Notes: the thickest gold finish a solder joint can dissolve below a chosen gold limit

1. Question and premises

I want the largest thickness of gold finish on a pad for which the solder, after taking up all of that gold, stays below a chosen gold content. The gold content is a mass fraction, and its ceiling w is the embrittlement limit chosen for the joint. I take w as an input, with 0 < w < 1. Nothing below derives the brittleness itself.

My symbols:

h: thickness of the gold finish before soldering
A: total gold-finished area wetted by the solder
V: volume of the solder before it takes up any gold
ρ_Au, ρ_s: mass densities of the finish and of the gold-free solder
g: mass fraction of gold in the solder after dissolution

My premises:

(a) The solder contains no gold at the start.
(b) The finish has uniform thickness h over the area A. I relax this in section 5.
(c) All the gold on A dissolves, and it stays in the solder.
(d) No other mass enters or leaves the solder. I relax this in section 7.
(e) Each density belongs to the same temperature as the dimensions it multiplies, so that each product is a true mass.

2. Mass balance

The finish has volume A h, so its mass is

m_Au = ρ_Au A h.

The solder brings the mass

m_s = ρ_s V.

Mass is conserved when the gold dissolves. By (c) and (d) the final alloy therefore has mass m_Au + m_s, and the gold in it has mass m_Au:

g = ρ_Au A h / (ρ_Au A h + ρ_s V).   (1)

I divide numerator and denominator by ρ_Au A and define

s = ρ_s V / (ρ_Au A).   (2)

This s is a length. It is the thickness of a gold layer on A that would weigh as much as the whole solder volume. With it the balance becomes

g = h / (h + s).   (3)

The gold fraction thus depends on the finish thickness through the ratio h/s alone. Its slope follows from the quotient rule:

dg/dh = [(h + s) − h] / (h + s)² = s / (h + s)² > 0.   (4)

A thicker finish gives a higher gold fraction, so a ceiling on g becomes a ceiling on h.

3. Solving for the thickness

The requirement is g < w, that is

h / (h + s) < w.

The denominator h + s is positive. Multiplying by it keeps the direction of the inequality:

h < w h + w s.

I collect the terms in h:

(1 − w) h < w s.

Since w < 1, the factor 1 − w is positive, and dividing by it again keeps the direction:

h < H, with H = [w/(1 − w)] s.

Writing out s gives the result:

h < H = [w/(1 − w)] · ρ_s V / (ρ_Au A).   (5)

Every step can be run backwards, because each one multiplied or divided by a positive quantity or moved a term across. Condition (5) is therefore both necessary and sufficient for g < w under premises (a) to (e).

At h = H the gold fraction equals w. If the specification reads "at most w", the thickness H itself is allowed and is the maximum. If it reads "below w", H is the bound that the thickness may approach but not reach.

Two short consequences help me use the formula.

First, partial dissolution. If a share x of the finish has dissolved, with 0 < x ≤ 1, the dissolved gold is equivalent to a finish of thickness x h. The condition on the gold in the solder is then x h < H. A finish with h < H meets it for every x, so the limit holds throughout dissolution and not just at its end.

Second, the factor 1/(1 − w). Dropping it gives the simpler estimate w s. Since H(1 − w) = w s, the difference is

H − w s = w H.

The simpler estimate lies below H by the fraction w of H. It errs towards a thinner finish.

4. Which volume belongs in the formula

V is the solder volume before dissolution. If I know the volume V_f and density ρ_f of the finished gold-bearing alloy instead, its total mass is ρ_f V_f, and the gold fraction is

g = ρ_Au A h / (ρ_f V_f).

The condition g < w then reads

h < w ρ_f V_f / (ρ_Au A),   (6)

without the factor 1/(1 − w). The two forms agree. At h = H the final mass is

ρ_f V_f = ρ_s V + ρ_Au A H = ρ_s V [1 + w/(1 − w)] = ρ_s V / (1 − w),

and putting this into (6) returns (5). Combining the final mass with the factor w/(1 − w) would count the gold twice.

No step needed the volumes of gold and solder to add on mixing. The masses add, and that is all the balance uses.

5. Uneven finishes and several pads

If the thickness varies over the pad, the gold mass is ρ_Au ∫ h dA. I define the mean thickness

h_mean = (1/A) ∫ h dA.

The gold mass is then ρ_Au A h_mean, and the algebra of section 3 applies with h_mean in place of h. The limit is on the area mean.

This matters when the thickness is read at one point. Take a round pad of diameter D whose finish has thickness h_c at the centre and varies with radius r as

h(r) = h_c [1 + b (2r/D)²], with b ≥ −1,

so that the thickness at the rim is h_c (1 + b). The mean is

h_mean = [4/(π D²)] ∫ h(r) 2π r dr, taken from r = 0 to D/2.

The constant term gives h_c. The second term gives

[4/(π D²)] · h_c b · (8π/D²) · (D/2)⁴/4 = h_c b/2.

Hence h_mean = h_c (1 + b/2), and the centre reading must satisfy

h_c < H / (1 + b/2).   (7)

For a finish that is thicker at the rim, b is positive and the permitted centre reading is smaller than H.

For several pads wetted by the same solder, the gold masses add. With equal thickness on each pad, A in (5) is the sum of the pad areas. A second pad of the same area and finish, with no added solder, doubles A and halves H.

6. A solder ball on one round pad

Now I specialise to a ball of diameter d on one flat round pad of diameter D. The gold covers the pad face, all of it is wetted, and the ball supplies all the solder.

I get the ball's volume by stacking discs. At height z from the centre the disc has radius squared d²/4 − z², so

V = ∫ π (d²/4 − z²) dz, from z = −d/2 to d/2,
V = π (d³/4 − d³/12) = π d³/6.

The pad area is

A = ∫ 2π r dr, from r = 0 to D/2, which is π D²/4.

Their ratio is a length that I call L:

L = V/A = 2 d³ / (3 D²).   (8)

Then s = (ρ_s/ρ_Au) L, and the limit becomes

H = [w/(1 − w)] · (ρ_s/ρ_Au) · 2 d³ / (3 D²).   (9)

The shape of the ball after reflow does not enter, because reflow leaves the solder mass unchanged under premise (d).

The limit rises as the cube of the ball diameter and falls as the square of the pad diameter. If ball and pad are both scaled by one factor at fixed w, the limit scales by that same factor.

Diameters have tolerances. Let the ball lie between d − δ and d + δ, and the pad between D − ε and D + ε, with δ < d and ε < D. L increases with d and decreases with D, so its smallest value is at the smallest ball on the largest pad:

L_low = 2 (d − δ)³ / [3 (D + ε)²].   (10)

A thickness that passes with L_low passes for every joint inside these tolerances.

7. Intermetallic growth in the solid joint

After solidification a layer of intermetallic can grow between pad and solder and take solder mass with it. I replace premise (d) by these:

The layer has uniform thickness y over the pad area A and density ρ_i. A fraction f of its mass has come from the solder. The layer takes up no gold, so all the gold remains in the solder that is left.

The layer's mass is ρ_i A y, and the solder has lost f ρ_i A y. The gold-free part of the remaining solder has mass

m_s' = ρ_s V − f ρ_i A y,

which I require to be positive. The gold mass is unchanged. Dividing by ρ_Au A as before, I find the same balance as (3), with s replaced by

s' = (ρ_s L − f ρ_i y) / ρ_Au.   (11)

The limit is therefore

h < [w/(1 − w)] s'.   (12)

The gold has not moved, but there is less solder to dilute it, so the permitted thickness falls linearly with y.

To link y with ageing time t, I assume growth at constant temperature with a rate inversely proportional to the thickness already present:

dy/dt = k/y, with y = 0 at t = 0 and constant k.

I multiply by y and integrate. The left side gives y²/2 and the right side k t, so

y = √(2 k t).   (13)

Since y grows with time, s' falls with time. A joint that meets (12) at the end of the ageing period has met it at every earlier moment of that period.

8. When the gold gathers in a band

The limit so far concerns the average over the remaining solder. That average does not settle the local gold content. If I divide the solder into parts with masses m_j and gold fractions g_j, then

g = Σ m_j g_j / Σ m_j.

If every g_j is below w, the sum in the numerator is below w Σ m_j, and g is below w. The average condition is thus necessary for a local limit. It is not sufficient, as the following case shows.

Suppose all the gold gathers evenly in a band that holds a share q of the mass of the remaining solder, gold included, with 0 < q ≤ 1. The total gold mass is unchanged, but the mass it is spread through is smaller by the factor q. The gold fraction in the band is

g_band = g/q.

This description needs g ≤ q, since the band cannot hold more gold than its own mass. The local requirement g_band < w is the same as g < q w, and because w < 1 it also secures g < q. I can now repeat section 3 with q w as the ceiling:

h < [q w/(1 − q w)] s'.   (14)

With q = 1 this returns the average condition (12). With y = 0 as well, it returns (5). For q < 1 both the numerator is smaller and the denominator larger than in (12), so a local limit permits less gold than the average limit does.

9. Numbers for one ball on one pad

I take a ball of diameter d = 500 µm on one gold-finished pad of diameter D = 400 µm. The chosen limit is w = 3 % gold by mass.

For the densities I use assumed round values, ρ_Au = 19 g/cm³ for the finish and ρ_s = 7.4 g/cm³ for the solder. The resulting thicknesses belong to this model joint.

Solder volume: V = π d³/6 = 0.0654 mm³.
Pad area: A = π D²/4 = 0.126 mm².
Their ratio: L = V/A = 521 µm.
Gold thickness of equal mass: s = (ρ_s/ρ_Au) L = 203 µm.

The average limit before ageing follows from (9):

H = [w/(1 − w)] s = 6.27 µm.

Next I make the requirement stricter: the local limit must hold after ageing, for every joint within tolerance. The tolerances are δ = 10 µm on the ball diameter and ε = 10 µm on the pad diameter. From (10), L_low = 467 µm.

The ageing time is t = 3.6 × 10⁶ s. I assume a growth constant k = 4 × 10⁻¹⁸ m²/s, a layer density ρ_i = 8 g/cm³ and a solder-derived mass fraction f = 0.6 in the layer. Equation (13) gives y = 5.37 µm. With L_low in (11), the remaining solder corresponds to s' = 180 µm of gold.

I assume further that all the gold gathers in a band with the mass share q = 0.1. Equation (14) then gives the strict limit

h < [q w/(1 − q w)] s' = 0.543 µm.

As a check I take a planned finish of h = 0.5 µm. In the nominal joint before ageing, equation (3) gives an average gold fraction of 0.246 %. In the aged joint with the smallest ball and the largest pad, the gold fraction in the band is 2.76 %. Both lie below the chosen 3 %, so this finish meets the average limit and the stricter local one in the model.

Compared with the average gold fraction in the nominal joint before ageing, the fraction in the band of the aged joint with the smallest ball and the largest pad is higher at every plotted finish thickness h. The nominal diameters d = 500 µm and D = 400 µm, their tolerances, the ageing time t = 3.6 × 10⁶ s and the band share q = 0.1 are held fixed. The band reaches the chosen limit at h = 0.543 µm, the average only at h = 6.27 µm.

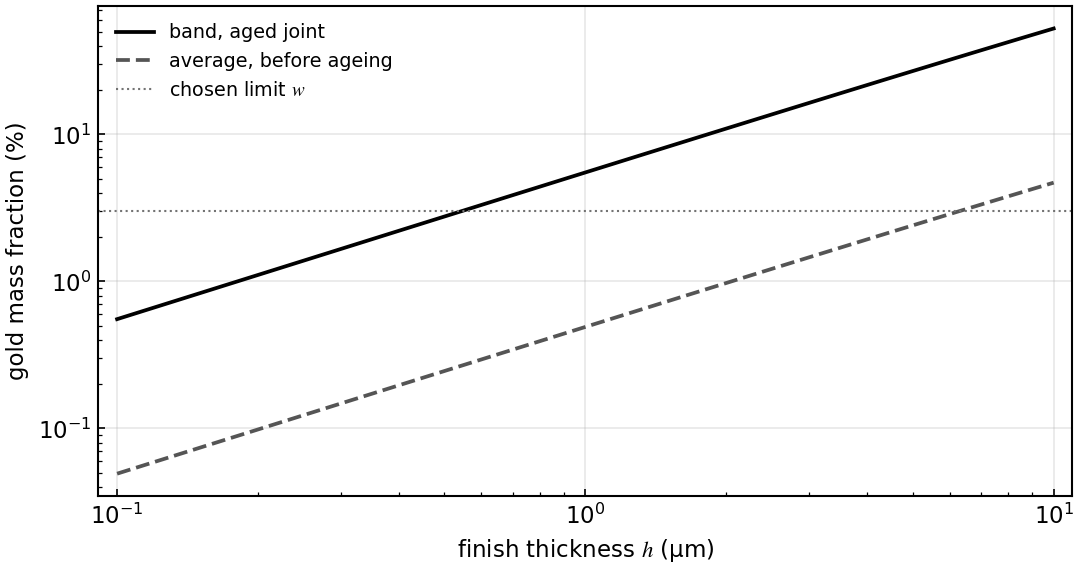

